# Range precision of a four-phase pixel

A continuous-wave time-of-flight pixel finds a distance from four samples of the correlation between the returning light and a gate. Let the independent samples have overall mean $B$, correlation amplitude $A$ and rms read noise $s$, all in electrons or counts per sample. For small phase errors the standard deviation of the range is

$$\sigma_d=\frac{c}{4\pi f}\,\frac{\sqrt{(B+s^2)/2}}{A},\tag{1}$$

where $f$ is the modulation frequency and $c$ the speed of light. The target phase does not appear in it. We derive this first for four Poisson counters, which model a single-photon avalanche diode (SPAD) pixel with $s=0$, and then for the general case.

## The model: four counters

Source and pixel are at the same place. A target at distance $d$ delays the light by $2d/c$, which shifts the modulation by the phase

$$\varphi=\frac{4\pi f d}{c}.$$

Phases are taken modulo $2\pi$, and distances therefore modulo $c/2f$. The premises are:

- Detections form a Poisson process of rate $r(t)=r_0[1+m\cos(2\pi ft-\varphi)]$. The mean rate $r_0$ includes ambient light and dark counts, and $0<m\le 1$ is the modulation depth of the total rate.
- There is no dead time, afterpulsing, timing jitter or read noise.
- For sample $k=0,\dots,3$, a gate is open for half of each period, centred on the phase $\theta_k=k\pi/2$.
- Each sample has its own exposure of length $T$, a whole number of periods. The scene is the same in all four.

The exposures do not overlap, so the counts $N_k$ are independent Poisson variables. Their means are

$$\mu_k=\frac{r_0T}{2\pi}\int_{\theta_k-\pi/2}^{\theta_k+\pi/2}[1+m\cos(x-\varphi)]\,dx=B+A\cos(\varphi-\theta_k),\tag{2}$$

with $B=r_0T/2$ and $A=(2/\pi)mB$. Thus $A$ is half the peak-to-peak swing of one sample as the phase varies.

## Closed-form solution

Form the differences $X=N_0-N_2$ and $Y=N_1-N_3$. The offset $B$ cancels from their means:

$$\langle X\rangle=2{A}\cos\varphi,\qquad\langle Y\rangle=2{A}\sin\varphi.$$

The phase estimate is $\hat\varphi=\arg(X+iY)$, and the range estimate is $c\hat\varphi/4\pi f$.

A Poisson variable has a variance equal to its mean, and independent variances add. Hence

$$\operatorname{Var}X=\mu_0+\mu_2=2B,\qquad\operatorname{Var}Y=\mu_1+\mu_3=2B.$$

Whatever variance one counter gains with a change of phase, the opposite counter loses. Since $X$ and $Y$ share no counter, their covariance is zero. Their covariance matrix is $2B$ times the identity, which a rotation leaves unchanged.

Now rotate to the radial and tangential fluctuations $u$ and $v$, defined by

$$u+iv=(X+iY)e^{-i\varphi}-2{A}.$$

Both have zero mean, with $\langle u^2\rangle=\langle v^2\rangle=2B$ and $\langle uv\rangle=0$. The phase error $\delta=\hat\varphi-\varphi$, taken in $(-\pi,\pi]$, is

$$\delta=\operatorname{Im}\ln\left(1+\frac{u+iv}{2{A}}\right).\tag{3}$$

The small-error limit keeps the first-order term,

$$\delta_1=\frac{v}{2{A}}=\frac{1}{2{A}}\sum_{k=0}^{3}(N_k-\mu_k)\sin(\theta_k-\varphi).$$

Its variance follows with no further approximation:

$$\sigma_\varphi^2=\frac{1}{4A^2}\sum_{k=0}^{3}\mu_k\sin^2(\theta_k-\varphi)=\frac{B}{2{A}^2}.\tag{4}$$

Multiplying $\sigma_\varphi$ by $c/4\pi f$ gives Eq. (1) with $s=0$. With $A=(2/\pi)mB$ this becomes

$$\sigma_d=\frac{c}{8fm\sqrt{2B}}.\tag{5}$$

## Numbers for the counting pixel

Take a mean $B$ of 300 counts per phase sample, an assumed frequency of 50 MHz and an assumed modulation depth of 0.8. All the results below belong to this model pixel.

The amplitude $A$ is 152.8 counts and the unambiguous range is 3.00 m. Equation (4) gives a phase deviation of 0.0802 rad, and Eq. (5) a range deviation of **38.2 mm**.

The table lists the mean counts at four target phases. Its last column comes from adding the four terms of Eq. (4) separately.

| $\varphi$ | $\mu_0$ | $\mu_1$ | $\mu_2$ | $\mu_3$ | $\sigma_d$ (mm) |
|---|---|---|---|---|---|
| $0$ | 452.8 | 300.0 | 147.2 | 300.0 | 38.25 |
| $\pi/6$ | 432.3 | 376.4 | 167.7 | 223.6 | 38.25 |
| $\pi/4$ | 408.0 | 408.0 | 192.0 | 192.0 | 38.25 |
| $\pi/2$ | 300.0 | 452.8 | 300.0 | 147.2 | 38.25 |

At $\varphi=0$, the counts $N_0$ and $N_2$ have zero weight in Eq. (4), and $N_1$ and $N_3$ each contribute $B$ to the sum. At $\varphi=\pi/4$, all four have weight $1/2$, and the sum is again $2B$.

At fixed $f$ and $m$, halving $\sigma_d$ takes four times the counts. A deviation of 10 mm needs 4390 counts per sample.

## Comparison with the general statement

Take $M\ge3$ independent samples at phases $\theta_k=2\pi k/M$, with means $B+A\cos(\varphi-\theta_k)$. Add to each Poisson count an independent read error of zero mean and variance $s^2$. The variance of sample $k$ is then $\mu_k+s^2$.

Estimate the phase as the argument of $\sum_kN_ke^{i\theta_k}$. This sum has mean $(MA/2)e^{i\varphi}$ and equals $X+iY$ for $M=4$. With $\psi_k=\theta_k-\varphi$, the same tangential projection gives

$$\sigma_\varphi^2=\frac{4}{M^2A^2}\sum_{k=0}^{M-1}(B+s^2+A\cos\psi_k)\sin^2\psi_k.$$

Each term of the sum can be written as

$$\frac{B+s^2}{2}(1-\cos2\psi_k)+\frac{A}{4}(\cos\psi_k-\cos3\psi_k).$$

The sum of $\cos n\psi_k$ over $k$ vanishes unless $M$ divides $n$. Therefore

$$\sigma_\varphi^2=\frac{2(B+s^2)}{MA^2}\quad(M\ge4),\qquad\sigma_\varphi^2=\frac{2\left[B+s^2-\tfrac{1}{2}A\cos3\varphi\right]}{3A^2}\quad(M=3).\tag{6}$$

Setting $M=4$ proves Eq. (1). Equation (6) has two further consequences.

**Read noise replaces $B$ by $B+s^2$ in the variance.** At equal $A$ and $B$, it multiplies the counting pixel's deviation by $\sqrt{1+s^2/B}$. An assumed read noise of 10 electrons raises $\sigma_d$ from 38.2 mm to 44.2 mm. Read noise and shot noise contribute equally at $s=\sqrt B$, here 17.3 electrons.

**Four counters are the smallest equally spaced set for which this estimator has a phase-independent variance.** Two samples cannot fix the three unknowns $B$, $A$ and $\varphi$, and three leave the $\cos3\varphi$ term. With the same total exposure shared among three counters, $A$ and $B$ each grow by $4/3$. For $s=0$ the deviation then varies with phase between 33.0 mm and 42.8 mm.

The four-sample deviation stays flat at 38.2 mm as the target phase changes, while the three-sample curve lies below it at $\varphi=0$ and peaks above it at $\varphi=\pi/3$. A read noise of $s=10$ electrons lifts the four-sample line to 44.2 mm and leaves it flat. The plot covers one period of $\cos3\varphi$, with $f=50$ MHz, $m=0.8$ and the same total exposure for all curves, which gives $B=300$ counts for $M=4$.

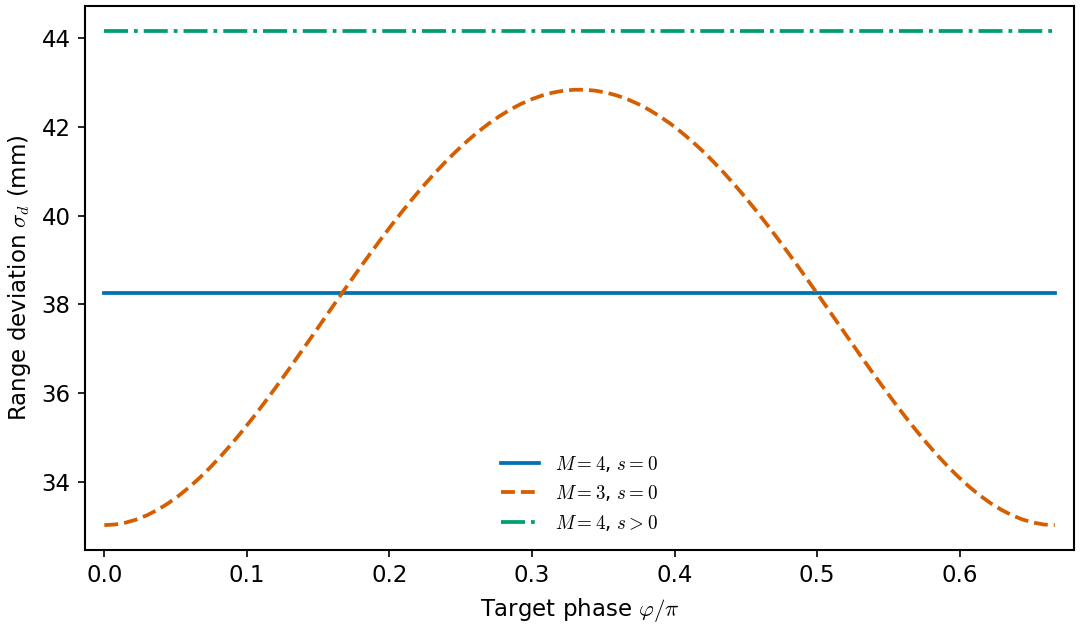

## The next order in the error

Return to four counters with $s=0$. Expanding Eq. (3) gives

$$\delta=\frac{v}{2{A}}-\frac{uv}{(2{A})^2}+\frac{u^2v-v^3/3}{(2{A})^3}+\dots$$

Squaring and averaging,

$$\langle\delta^2\rangle=\frac{\langle v^2\rangle}{(2{A})^2}-\frac{2\langle uv^2\rangle}{(2{A})^3}+\frac{\langle3u^2v^2-\tfrac{2}{3}v^4\rangle}{(2{A})^4}+\dots$$

Every cumulant of a Poisson variable equals its mean, so

$$\langle uv^2\rangle=\sum_{k=0}^{3}\mu_k\cos\psi_k\sin^2\psi_k=A\sin^{2}(2\varphi).$$

For large $B$ at fixed $m$, the leading parts of the fourth moments are $\langle u^2v^2\rangle=(2B)^2$ and $\langle v^4\rangle=3(2B)^2$. Through order $1/B^2$,

$$\langle\delta^2\rangle=\sigma_\varphi^2\left[1+\sigma_\varphi^2-\frac{\sin^{2}(2\varphi)}{2B}\right].\tag{7}$$

The phase independence of Eq. (1) is thus a property of the leading order. For our pixel, Eq. (7) raises the rms error by 0.32 % at $\varphi=0$ and by 0.24 % at $\varphi=\pi/4$.

We can check this without expanding. A difference of two independent Poisson counts follows the Skellam distribution,

$$P(X=n)=e^{-2B}\left(\frac{\mu_0}{\mu_2}\right)^{n/2}I_{|n|}\!\left(2\sqrt{\mu_0\mu_2}\right),$$

where $I_n$ is the modified Bessel function. The same form holds for $Y$, with $\mu_1$ and $\mu_3$. We average $\delta^2$ numerically over 17 values of each difference, spaced 20 counts apart around its mean, and weight each probability by the spacing. The resulting rms range errors are:

| $\varphi$ | Eq. (1) (mm) | Eq. (7) (mm) | Skellam sum (mm) |
|---|---|---|---|
| $0$ | 38.247 | 38.369 | 38.371 |
| $\pi/4$ | 38.247 | 38.338 | 38.340 |

## Range of validity

Equation (1) holds for four independent samples a quarter period apart, whose means follow one sinusoid with common $A$ and $B$. Each sample carries Poisson noise and independent read noise of the same variance $s^2$. The linearisation requires $\sigma_\varphi\ll1$, that is, $A\gg\sqrt{(B+s^2)/2}$.